# Heat radiated by a thin fibre

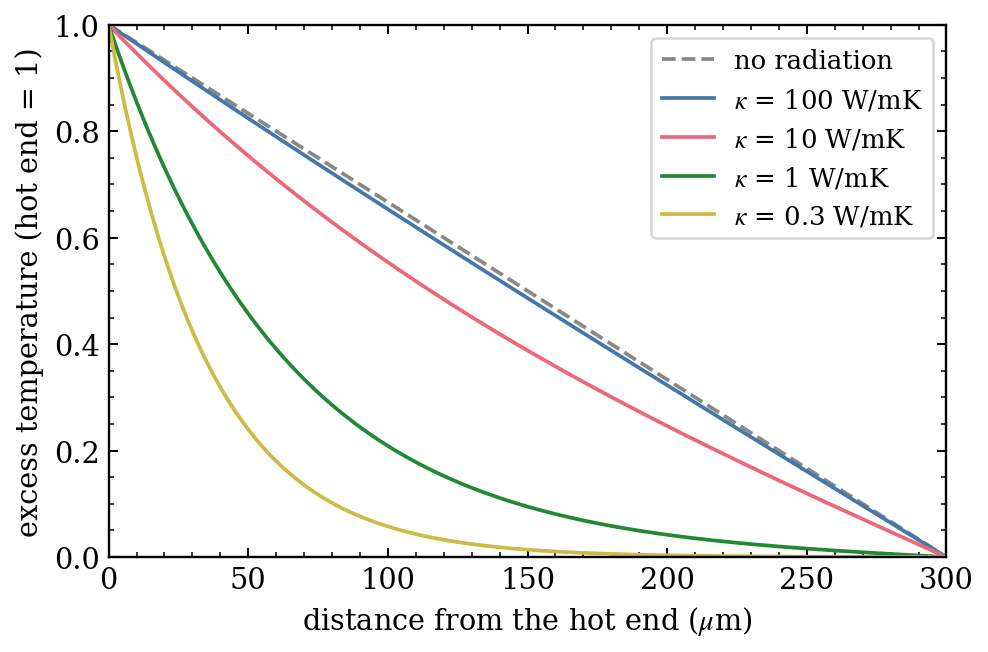

The curves are solutions of the heat balance for a polymer fibre 100 nm thick near 300 K, with its far end at ambient temperature and its surface radiating as a black body. How much of the heat entering the fibre with thermal conductivity $\kappa = 10$ W/mK never reaches the far end?

Conducted heat is proportional to the slope, so compare the two ends of the salmon curve. Over the first 50 µm it drops by about 0.245. Now read its height at 250 µm, which is the drop over the last 50 µm. Dividing the second drop by the first gives

$$\frac{\text{heat flow near cold end}}{\text{heat flow near hot end}} \approx 0.49 \pm 0.03,$$

for a reading error of 0.005 in each drop. About 51% of the heat has left through the surface, with an uncertainty of 3 percentage points.

This is a lower bound for the whole fibre. The curve is steepest at the very start and flattest at the very end, and 50 µm averages soften both extremes.

A heater at the hot end and a heat sensor at the cold end would therefore disagree by a factor of about two or more. A real fibre this thin emits more weakly than a black body, which would narrow the disagreement.